\paragraph{Wrong attempt: the Biot strain used as crease threshold.}
A bare silicone layer is cured stress-free on a silicone carrier held at prestrain $e=70\%$. On release the carrier regains its original length at fixed width. The layer is modelled as an incompressible neo-Hookean half-space in plane strain, without surface energy. Its stretch and compression are
\begin{equation}
\lambda=\frac{1}{1+e},\qquad \varepsilon=1-\lambda=41.2\%.
\end{equation}
The linear surface mode appears at $\varepsilon_B=45.6\%$. ``Below $\varepsilon_B$ no surface mode exists, so no crease forms.'' Wrong conclusion: the released surface stays smooth, as it would for any prestrain up to $83.9\%$.

\paragraph{Symptom.}
Let $\varepsilon_c$ be the compression above which some localized, self-contacting fold has less energy than the flat surface, and below which none has. The model takes an assumed $\varepsilon_c=35\%$. The layer lies above this value, yet the attempt calls it smooth.

\paragraph{Faulty line.}
``No surface mode exists, so no crease forms.'' The mode calculation assumes small displacement gradients; a crease has finite ones.

\paragraph{Mended derivation, first gap: where the Biot cubic comes from.}
Let $X_2\le0$ be the undeformed solid, $\mu$ the shear modulus and $r=\lambda^2$. The nominal stress is $P=\mu F-pF^{-T}$, with $F=\mathrm{diag}(\lambda,1/\lambda)$ in the flat state. A traction-free surface requires $p=\mu/r$. Add small displacements of reference wavenumber $k$ and a pressure increment $q$:
\begin{equation}
\begin{aligned}
u_2&=g\cos kX_1,\qquad u_1=-\frac{r}{k}\,g'\sin kX_1,\\
g&=Ae^{kX_2}+Be^{kX_2/r},\\
q&=\frac{\mu k(1-r^2)}{\lambda^3}\,Be^{kX_2/r}\cos kX_1 .
\end{aligned}
\end{equation}
These satisfy linearized incompressibility and equilibrium,
\begin{equation}
\frac{u_{1,1}}{\lambda}+\lambda u_{2,2}=0,\quad
\mu\nabla^2u_1=\frac{q_{,1}}{\lambda},\quad
\mu\nabla^2u_2=\lambda q_{,2}.
\end{equation}
Vanishing increments of $P_{12}$ and $P_{22}$ at $X_2=0$ give
\begin{equation}
(1+r^2)A+2B=0,\qquad 2rA+(1+r^2)B=0.
\end{equation}
A nonzero solution needs
\begin{equation}
(1+r^2)^2-4r=(r-1)(r^3+r^2+3r-1)=0.
\end{equation}
At $r=1$ the two exponentials coincide, so that factor belongs to the ansatz. The cubic increases for $r>0$ and changes sign between 0 and 1. Its root $r=0.296$ gives $\lambda_B=0.544$ and $\varepsilon_B=1-\lambda_B$. The wavenumber has cancelled.

\paragraph{Second gap: why a crease can come first.}
Suppose a localized fold $u(X)$ changes the energy per unit width by $\Delta U<0$. The half-space has no intrinsic length, so the fold can be rescaled:
\begin{equation}
u_L(X)=L\,u(X/L),\qquad \Delta U_L=L^2\,\Delta U<0,
\end{equation}
where $L$ is a dimensionless scale factor. As $L\to0$ the displacement vanishes but its gradient keeps its magnitude. Arbitrarily small folds therefore lower the energy while lying outside the linear analysis. The crease criterion is $\varepsilon>\varepsilon_c$, which gives the prestrain limit
\begin{equation}
e_c=\frac{\varepsilon_c}{1-\varepsilon_c}=53.8\%.
\end{equation}

\paragraph{Size of the error.}
The prestrain $e=70\%$ exceeds $e_c$, so the model predicts creases. The attempt overstates the threshold compression by $10.6$ percentage points. In prestrain the excess is $30.1$ percentage points, a factor of $1.56$.

The prestrain $e$ sets the compression $\varepsilon=e/(1+e)$ after release, plotted here with the assumed crease threshold $\varepsilon_c=35\%$ and the Biot threshold $\varepsilon_B=45.6\%$ as fixed horizontal lines. At $e=70\%$ the curve lies between the two lines, where the model predicts creases although the linear surface mode has not yet appeared.

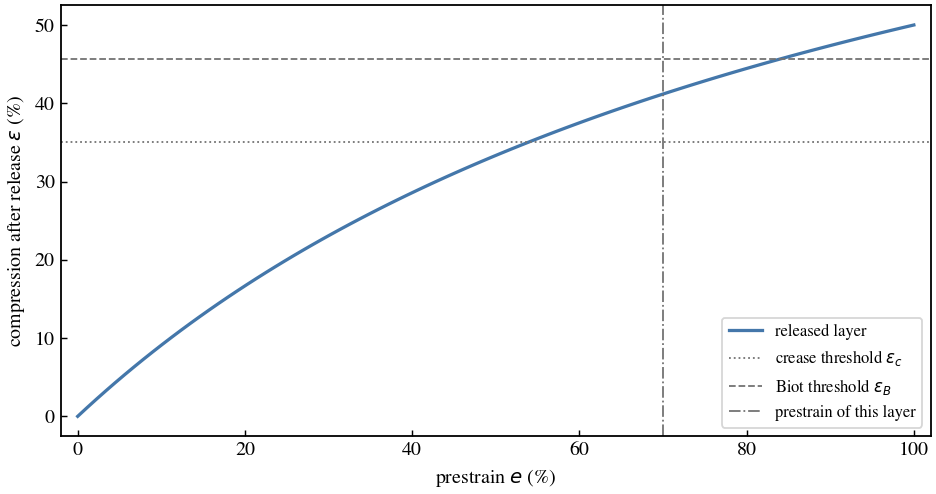

